\section*{Mixed potential, corrosion current and etch rate of a metal under two Tafel branches}

A metal film in an acid, with no wire attached, dissolves at a steady rate when a second reaction on its surface consumes the electrons that the dissolution releases. The electrode potential at which the two reactions keep pace is the \emph{mixed potential} $E_\mathrm{corr}$, and the current density that each then carries is the \emph{corrosion current density} $i_\mathrm{corr}$. Both follow from the two rate laws and the conservation of charge. Faraday's law then turns $i_\mathrm{corr}$ into an etch rate.

\section{Reactions and conventions}

The metal M is oxidised to ions of charge number $z$, and hydrogen ions are reduced to hydrogen:
\begin{align}
\mathrm{M} &\rightarrow \mathrm{M}^{z+} + z\,\mathrm{e}^-, \label{eq:anod}\\
2\,\mathrm{H}^+ + 2\,\mathrm{e}^- &\rightarrow \mathrm{H}_2. \label{eq:cath}
\end{align}
The subscript $a$ (anodic) labels the first reaction and $c$ (cathodic) the second. ``Forward'' means from left to right as written. The elementary charge is $q>0$, the temperature is $T$, and $V_T = k_B T/q$ is the thermal voltage.

The potential $E$ is that of the metal against a fixed reference electrode in the bath. Raising $E$ by $\delta E$ lowers the energy of each electron in the metal by $q\,\delta E$ relative to the solution. The \emph{reversible potentials} $E_a$ and $E_c$ are the values of $E$ at which the respective reaction is in equilibrium, at the actual temperature and composition of the bath. We take $\Delta E = E_c - E_a > 0$ and define the overpotentials
\begin{equation}
\eta_a = E - E_a, \qquad \eta_c = E_c - E, \qquad \eta_a + \eta_c = \Delta E. \label{eq:eta}
\end{equation}
With these signs each overpotential is positive when it drives its own reaction forward.

The net current densities $j_a$ and $j_c$ are likewise counted positive when their reaction runs forward. Their forward parts are $i_a$ and $i_c$, both positive. A Tafel slope $b$ is an \emph{e-fold} slope: it is the change of potential that changes $\ln i$ by one. The corresponding slope per decade of current is $b \ln 10$. Wherever the logarithm of a current density stands alone, all current densities in that equation are expressed in one common unit.

\section{Premises}

\begin{description}
\item[P1. Equal areas, one potential.] The surface is flat and uniform, and both reactions take place on the whole of it. There is no ohmic drop in the metal or in the solution, so both reactions see the same $E$.
\item[P2. Fixed conditions.] The temperature, the concentrations at the surface and the state of the surface depend neither on time nor on $E$. In particular, transport in the bath does not limit either reaction.
\item[P3. Two independent reactions.] Reactions \eqref{eq:anod} and \eqref{eq:cath} carry all the charge that crosses the interface, and every atom that leaves the metal does so by reaction \eqref{eq:anod}. At a given $E$ the rate of each reaction is unaffected by the other.
\item[P4. One barrier per reaction.] Each event passes once over a Gibbs energy barrier $G$, at a rate proportional to $\exp(-G/k_B T)$ with a prefactor independent of $E$. The forward barrier falls linearly with the overpotential, by $\alpha_a q \eta_a$ or $\alpha_c q \eta_c$. The transfer coefficients are constants with $0 < \alpha_a < z$ and $0 < \alpha_c < 2$.
\item[P5. Tafel branches.] The reverse rate of each reaction is dropped. Section~\ref{sec:bound} bounds the error that this makes in the corrosion current.
\item[P6. Open circuit.] No external current flows to the metal. The interface has a constant capacitance $C > 0$ per unit area.
\item[P7. Dense film.] The metal has a uniform number density $n$ of atoms and recedes parallel to its surface.
\end{description}

\section{The two Tafel branches}

One forward event of reaction \eqref{eq:anod} leaves $z$ electrons in the metal. Its Gibbs energy change $\Delta g_a$ vanishes at $E = E_a$, by the definition of $E_a$. By P2 the other species contribute the same amount at every $E$, while each electron contributes a further $-q(E - E_a)$. One forward event of reaction \eqref{eq:cath} takes two electrons out of the metal, so its dependence on $E$ has the opposite sign. Hence
\begin{equation}
\Delta g_a = -z q \eta_a, \qquad \Delta g_c = -2 q \eta_c. \label{eq:dg}
\end{equation}

Let $G_0$ be the anodic barrier at equilibrium. The forward barrier $G_f$ is given by P4. The reverse event climbs to the same summit from the product side, so its barrier is $G_r = G_f - \Delta g_a$:
\begin{equation}
G_f = G_0 - \alpha_a q \eta_a, \qquad G_r = G_0 + (z - \alpha_a) q \eta_a.
\end{equation}
At $\eta_a = 0$ the forward and reverse rates per unit area are equal. Their common value, multiplied by the charge $zq$ per event, is the \emph{exchange current density} $i_{a0}$. Away from equilibrium each rate is multiplied by the Boltzmann factor of the change in its barrier. Subtracting the reverse rate from the forward rate gives the Butler--Volmer law
\begin{equation}
j_a = i_{a0} \left[ \exp\frac{\alpha_a \eta_a}{V_T} - \exp\frac{-(z - \alpha_a) \eta_a}{V_T} \right]. \label{eq:bva}
\end{equation}
The same steps for hydrogen, with two electrons per event and the exchange current density $i_{c0}$, give
\begin{equation}
j_c = i_{c0} \left[ \exp\frac{\alpha_c \eta_c}{V_T} - \exp\frac{-(2 - \alpha_c) \eta_c}{V_T} \right]. \label{eq:bvc}
\end{equation}

Taking the forward term out of each bracket, we write $j_a = i_a (1 - \epsilon_a)$ and $j_c = i_c (1 - \epsilon_c)$, where
\begin{equation}
\epsilon_a = \exp\frac{-z \eta_a}{V_T}, \qquad \epsilon_c = \exp\frac{-2 \eta_c}{V_T} \label{eq:eps}
\end{equation}
are the ratios of reverse to forward rate. Premise P5 sets both ratios to zero. What remains are the two Tafel branches,
\begin{equation}
i_a(E) = i_{a0} \exp\frac{E - E_a}{b_a}, \qquad i_c(E) = i_{c0} \exp\frac{E_c - E}{b_c}, \label{eq:tafel}
\end{equation}
with the positive e-fold slopes
\begin{equation}
b_a = \frac{V_T}{\alpha_a}, \qquad b_c = \frac{V_T}{\alpha_c}. \label{eq:slopes}
\end{equation}
Raising the potential thus speeds up the dissolution and slows down the evolution of hydrogen.

\section{Charge balance selects one potential}

Dissolution leaves electrons behind and makes the metal more negative. Hydrogen evolution removes electrons and makes it more positive. By P3 and P6 nothing else changes its charge, and by P1 both current densities refer to the same area. The charge per unit area therefore changes at the rate $i_c - i_a$, and this rate equals $C\,dE/dt$:
\begin{equation}
C \frac{dE}{dt} = -i(E), \qquad i(E) = i_a(E) - i_c(E). \label{eq:charge}
\end{equation}
A steady state is a zero of the total current density $i(E)$. Differentiating the branches \eqref{eq:tafel} gives
\begin{equation}
\frac{di}{dE} = \frac{i_a}{b_a} + \frac{i_c}{b_c} > 0. \label{eq:mono}
\end{equation}
The function $i(E)$ is continuous and strictly increasing. It tends to $-\infty$ as $E \to -\infty$, where $i_c$ diverges and $i_a$ vanishes, and to $+\infty$ as $E \to +\infty$. By the intermediate value theorem it has a zero, and because it is strictly increasing it has no second one. This zero defines the mixed potential and the corrosion current density:
\begin{equation}
i_a(E_\mathrm{corr}) = i_c(E_\mathrm{corr}) = i_\mathrm{corr}. \label{eq:balance}
\end{equation}

The steady state is also stable. Above $E_\mathrm{corr}$ we have $i > 0$, so by Eq.~\eqref{eq:charge} the potential falls; below it we have $i < 0$, and the potential rises. From any starting value, $E$ therefore moves monotonically and stays bounded, so it has a limit. At that limit $i$ must vanish, and the limit is $E_\mathrm{corr}$.

\section{Solving the balance}

\subsection{The corrosion current}

Insert Eq.~\eqref{eq:balance} into each branch of Eq.~\eqref{eq:tafel}, take the logarithm and multiply by the slope:
\begin{align}
E_\mathrm{corr} - E_a &= b_a (\ln i_\mathrm{corr} - \ln i_{a0}), \label{eq:linea}\\
E_c - E_\mathrm{corr} &= b_c (\ln i_\mathrm{corr} - \ln i_{c0}). \label{eq:linec}
\end{align}
These are two linear equations for the two unknowns $E_\mathrm{corr}$ and $\ln i_\mathrm{corr}$. Adding them removes the potential:
\begin{equation}
E_c - E_a = (b_a + b_c) \ln i_\mathrm{corr} - b_a \ln i_{a0} - b_c \ln i_{c0}.
\end{equation}
Since $b_a + b_c > 0$, we may divide by it and obtain
\begin{equation}
\boxed{\ln i_\mathrm{corr} = \frac{b_a \ln i_{a0} + b_c \ln i_{c0} + E_c - E_a}{b_a + b_c}.} \label{eq:icorr}
\end{equation}
Define two weights and a combined slope by
\begin{equation}
w_a = \frac{b_a}{b_a + b_c}, \qquad w_c = \frac{b_c}{b_a + b_c}, \qquad B = \frac{b_a b_c}{b_a + b_c}. \label{eq:weights}
\end{equation}
Taking the exponential of Eq.~\eqref{eq:icorr} then gives
\begin{equation}
i_\mathrm{corr} = i_{a0}^{\,w_a}\, i_{c0}^{\,w_c} \exp\frac{\Delta E}{b_a + b_c}. \label{eq:geo}
\end{equation}
The corrosion current density is a weighted geometric mean of the exchange current densities, amplified by one e-fold for every $b_a + b_c$ in the gap $\Delta E$. Because $w_a + w_c = 1$, the right side has the dimension of a current density, and the unit chosen for the logarithms drops out.

\subsection{The mixed potential}

To remove the current instead, multiply Eq.~\eqref{eq:linea} by $b_c$ and Eq.~\eqref{eq:linec} by $b_a$, and subtract the second from the first:
\begin{equation}
(b_a + b_c) E_\mathrm{corr} - b_c E_a - b_a E_c = b_a b_c \ln\frac{i_{c0}}{i_{a0}}.
\end{equation}
Division by $b_a + b_c$ gives
\begin{equation}
\boxed{E_\mathrm{corr} = w_c E_a + w_a E_c + B \ln\frac{i_{c0}}{i_{a0}}.} \label{eq:ecorr}
\end{equation}
Here the weights are crossed: each reversible potential carries the weight of the other reaction. A change of reference electrode adds the same constant to $E_a$ and $E_c$. It adds that constant to $E_\mathrm{corr}$ and leaves $i_\mathrm{corr}$ unchanged.

Inserting Eq.~\eqref{eq:ecorr} into Eq.~\eqref{eq:eta} shows how the gap is shared between the reactions in the steady state:
\begin{equation}
\eta_a = w_a \Delta E + B \ln\frac{i_{c0}}{i_{a0}}, \qquad \eta_c = w_c \Delta E - B \ln\frac{i_{c0}}{i_{a0}}. \label{eq:share}
\end{equation}
For equal exchange current densities the shares are in the ratio of the slopes. Lowering one exchange current density increases the share of that reaction.

The figure compares the anodic branch $i_a$ with the cathodic branch $i_c$ across the gap from $E_a = -1.6$~V to $E_c = 0$, for the assumed parameters of the model aluminium film treated below ($T = 323$~K, $b_a = 92.8$~mV, $b_c = 55.7$~mV). On the logarithmic axis each branch is a straight line that starts from its exchange current density at its own reversible potential, and the two cross at $E_\mathrm{corr} = -0.920$~V and $i_\mathrm{corr} = 0.0152$~A/cm$^2$. The cathodic line is the steeper one, but it starts lower by a factor of $1.0 \times 10^{4}$, so the crossing lies nearer to $E_a$ and hydrogen evolution takes the larger share of the gap.

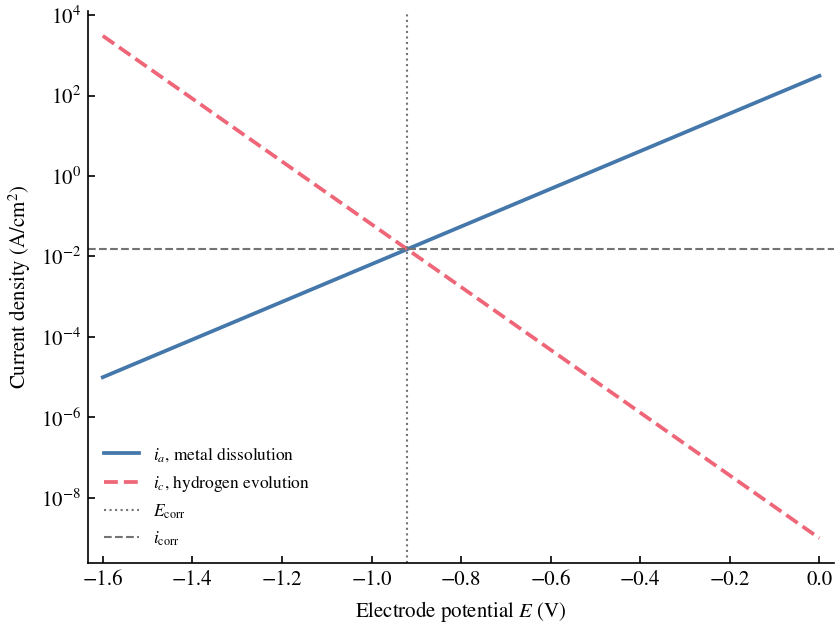

\section{From current to etch rate}

By P3 each dissolved atom passes the charge $zq$ through the interface, which is Faraday's law for reaction \eqref{eq:anod}. In a time $dt$ an area $A$ therefore loses $i_\mathrm{corr} A\,dt/(zq)$ atoms. By P7 the same number equals $n A v\,dt$, where $v$ is the speed at which the surface recedes. Equating the two counts gives the etch rate
\begin{equation}
\boxed{v = \frac{i_\mathrm{corr}}{z q n} = \frac{M\, i_\mathrm{corr}}{z F \rho}.} \label{eq:rate}
\end{equation}
The second form uses the molar mass $M$, the mass density $\rho = nM/N_A$ and the Faraday constant $F = N_A q$, with $N_A$ the Avogadro constant. By P2 the rate is constant in time. A film of thickness $d$, exposed on one face and at $E_\mathrm{corr}$ from the start, clears after
\begin{equation}
t_\mathrm{clear} = \frac{d}{v} = \frac{z q n d}{i_\mathrm{corr}}. \label{eq:clear}
\end{equation}

The same current produces $i_\mathrm{corr}/(2q)$ hydrogen molecules per unit area and time, that is, $z/2$ molecules per dissolved atom. The whole film thus yields $znd/2$ molecules per unit area. Counted as a pure ideal gas at pressure $p$ and temperature $T$, they occupy the volume
\begin{equation}
\frac{V_\mathrm{gas}}{A} = \frac{z n d}{2} \frac{k_B T}{p} \label{eq:gas}
\end{equation}
per unit area, which contains none of the kinetic parameters.

By Eqs.~\eqref{eq:eta} and \eqref{eq:dg}, the Gibbs energy change per dissolved atom, including its hydrogen, is $\Delta g_a + (z/2) \Delta g_c = -z q \Delta E$. This is negative, so the state of zero total current is a steady state out of equilibrium.

\section{Consequences}

\subsection{Changing one branch}

Suppose that a change of the bath or of the surface multiplies $i_a(E)$ by a factor $f_a$ and $i_c(E)$ by a factor $f_c$ at every $E$, with the slopes unchanged. In Eq.~\eqref{eq:tafel} this amounts to replacing $i_{a0}$ by $f_a i_{a0}$ and $i_{c0}$ by $f_c i_{c0}$. With primes for the new values, Eqs.~\eqref{eq:geo}, \eqref{eq:ecorr} and \eqref{eq:rate} give
\begin{equation}
\frac{v'}{v} = f_a^{\,w_a} f_c^{\,w_c}, \qquad E'_\mathrm{corr} - E_\mathrm{corr} = B \ln\frac{f_c}{f_a}. \label{eq:scale}
\end{equation}
Both weights lie between zero and one, so doubling one branch raises the etch rate by less than a factor of two. The branch with the larger slope has the larger weight and hence the larger effect. Speeding up the cathodic branch raises the mixed potential, while speeding up the anodic branch lowers it. The sign of the shift thus tells apart two changes that both make the etch faster.

\subsection{Small departures from the mixed potential}

Put $x = E - E_\mathrm{corr}$. Dividing each branch of Eq.~\eqref{eq:tafel} by its value at $E_\mathrm{corr}$ removes the exchange current densities and the reversible potentials, and the total current density becomes
\begin{equation}
i = i_\mathrm{corr} \left[ \exp\frac{x}{b_a} - \exp\frac{-x}{b_c} \right].
\end{equation}
To first order in $x$ this is $i = i_\mathrm{corr}\, x\, (1/b_a + 1/b_c) = i_\mathrm{corr}\, x/B$. The \emph{polarisation resistance} $R_p$, defined as $dE/di$ at $x = 0$, therefore obeys the Stern--Geary relation
\begin{equation}
R_p = \frac{B}{i_\mathrm{corr}}. \label{eq:rp}
\end{equation}
Together with Eq.~\eqref{eq:rate} this gives $v = B/(z q n R_p)$, so $R_p$ and the two slopes fix the etch rate of a given metal. To the same order, Eq.~\eqref{eq:charge} reads $C\,dx/dt = -x/R_p$. A small disturbance of the potential decays as $\exp(-t/\tau)$, with
\begin{equation}
\tau = R_p C. \label{eq:tau}
\end{equation}

\section{A bound on the dropped reverse rates} \label{sec:bound}

Now give up P5 and keep the other premises. Because $0 < \alpha_a < z$, both terms of Eq.~\eqref{eq:bva}, taken with their signs, increase with $E$. Likewise both terms of Eq.~\eqref{eq:bvc} decrease with $E$. At $E_a$ we have $j_a = 0 < j_c$, and at $E_c$ we have $j_c = 0 < j_a$. The net current densities therefore cross once, at a potential $E^*$ between $E_a$ and $E_c$. Call their common value there $j^*$.

From here on let $\epsilon_a$ and $\epsilon_c$ denote the ratios \eqref{eq:eps} at $E_\mathrm{corr}$. Equations~\eqref{eq:slopes}, \eqref{eq:linea} and \eqref{eq:linec} turn them into
\begin{equation}
\epsilon_a = \left( \frac{i_{a0}}{i_\mathrm{corr}} \right)^{z/\alpha_a}, \qquad \epsilon_c = \left( \frac{i_{c0}}{i_\mathrm{corr}} \right)^{2/\alpha_c}. \label{eq:epscorr}
\end{equation}
At $E_\mathrm{corr}$ the net current densities are $j_a = i_\mathrm{corr} (1 - \epsilon_a)$ and $j_c = i_\mathrm{corr} (1 - \epsilon_c)$. If $j_a < j_c$ there, the crossing lies at a higher potential. On the way to it $j_a$ rises and $j_c$ falls, so they meet at a value between their starting values. If $j_a > j_c$, the crossing lies at a lower potential; on the way $j_a$ falls and $j_c$ rises, with the same conclusion. If they are equal, $E_\mathrm{corr}$ is itself the crossing. In all three cases
\begin{equation}
\min(\epsilon_a, \epsilon_c) \le \frac{i_\mathrm{corr} - j^*}{i_\mathrm{corr}} \le \max(\epsilon_a, \epsilon_c). \label{eq:bound}
\end{equation}
The lower bound is positive, so the Tafel result overestimates the current, and with it the etch rate.

Equations~\eqref{eq:icorr}, \eqref{eq:ecorr} and \eqref{eq:rate} hold under P1 to P7. With P5 removed, Eq.~\eqref{eq:bound} shows that the current and the etch rate fall short of these results by at most a fraction $\delta < 1$, provided the overpotentials \eqref{eq:share} satisfy
\begin{equation}
\eta_a \ge \frac{V_T}{z} \ln\frac{1}{\delta}, \qquad \eta_c \ge \frac{V_T}{2} \ln\frac{1}{\delta}.
\end{equation}

\section{Illustration: a model aluminium film in hot phosphoric acid}

Take a film of thickness $d = 500$~nm in a bath at $T = 323$~K. We model aluminium in hot phosphoric acid by P1 to P7 with the assumed charge number $z = 3$, so that the overall reaction is
\begin{equation}
2\,\mathrm{Al} + 6\,\mathrm{H}^+ \rightarrow 2\,\mathrm{Al}^{3+} + 3\,\mathrm{H}_2.
\end{equation}
Potentials refer to a reversible hydrogen electrode in the same bath, which makes $E_c = 0$. All parameters in the following table are assumed, so the results are those of the model and not measured properties of aluminium or of the acid.

\begin{center}
\begin{tabular}{lll}
\hline
Assumed parameter & Symbol & Value \\
\hline
Reversible potential of the metal & $E_a$ & $-1.6$ V \\
Anodic transfer coefficient & $\alpha_a$ & $0.3$ \\
Cathodic transfer coefficient & $\alpha_c$ & $0.5$ \\
Anodic exchange current density & $i_{a0}$ & $1 \times 10^{-5}$ A/cm$^2$ \\
Cathodic exchange current density & $i_{c0}$ & $1 \times 10^{-9}$ A/cm$^2$ \\
Number density of atoms & $n$ & $6 \times 10^{22}$ cm$^{-3}$ \\
Interface capacitance & $C$ & $0.2$ F/m$^2$ \\
\hline
\end{tabular}
\end{center}

\paragraph{Slopes.} The thermal voltage is $V_T = 27.8$~mV. Equation~\eqref{eq:slopes} gives $b_a = 92.8$~mV and $b_c = 55.7$~mV, or $214$~mV and $128$~mV per decade. From Eq.~\eqref{eq:weights}, $w_a = 0.625$, $w_c = 0.375$ and $B = 34.8$~mV.

\paragraph{Current and potential.} The weighted geometric mean of the exchange current densities is $3.16 \times 10^{-7}$~A/cm$^2$. The gap $\Delta E = 1.6$~V amplifies it by $\exp[\Delta E/(b_a + b_c)] = 4.80 \times 10^{4}$. Equations~\eqref{eq:geo} and \eqref{eq:ecorr} give
\begin{equation}
i_\mathrm{corr} = 15.2\ \mathrm{mA/cm^2}, \qquad E_\mathrm{corr} = -0.920\ \mathrm{V}.
\end{equation}
The gap divides into $\eta_a = 0.680$~V and $\eta_c = 0.920$~V. Hydrogen evolution takes the larger share in spite of its smaller slope. By Eq.~\eqref{eq:share} it does so when $i_{a0}/i_{c0}$ exceeds $\exp[(w_a - w_c)\Delta E/(2B)] = 310$, and here this ratio is $1.0 \times 10^{4}$.

\paragraph{Reverse rates and relaxation.} Equation~\eqref{eq:epscorr} gives $\epsilon_a = 1.6 \times 10^{-32}$ and $\epsilon_c = 1.9 \times 10^{-29}$. By Eq.~\eqref{eq:bound}, dropping the reverse rates changes the current by at most the fraction $1.9 \times 10^{-29}$, which is negligible at the three figures quoted. Equations~\eqref{eq:rp} and \eqref{eq:tau} give $R_p = 2.29\ \Omega\,\mathrm{cm}^2$ and a relaxation time of $\tau = 4.59 \times 10^{-5}$~s.

\paragraph{Etch rate.} Equations~\eqref{eq:rate} and \eqref{eq:clear} give
\begin{equation}
v = 5.26\ \mathrm{nm/s}, \qquad t_\mathrm{clear} = 95.1\ \mathrm{s}.
\end{equation}
The relaxation time is less than a millionth of the clearing time. At $p = 100$~kPa, Eq.~\eqref{eq:gas} gives $0.201$~cm$^3$ of hydrogen for each square centimetre of film removed. By Eq.~\eqref{eq:scale}, doubling the cathodic branch would raise the mixed potential by $24.1$~mV and the etch rate to $6.82$~nm/s. Doubling the anodic branch instead would lower the mixed potential by the same amount and raise the etch rate to $8.11$~nm/s.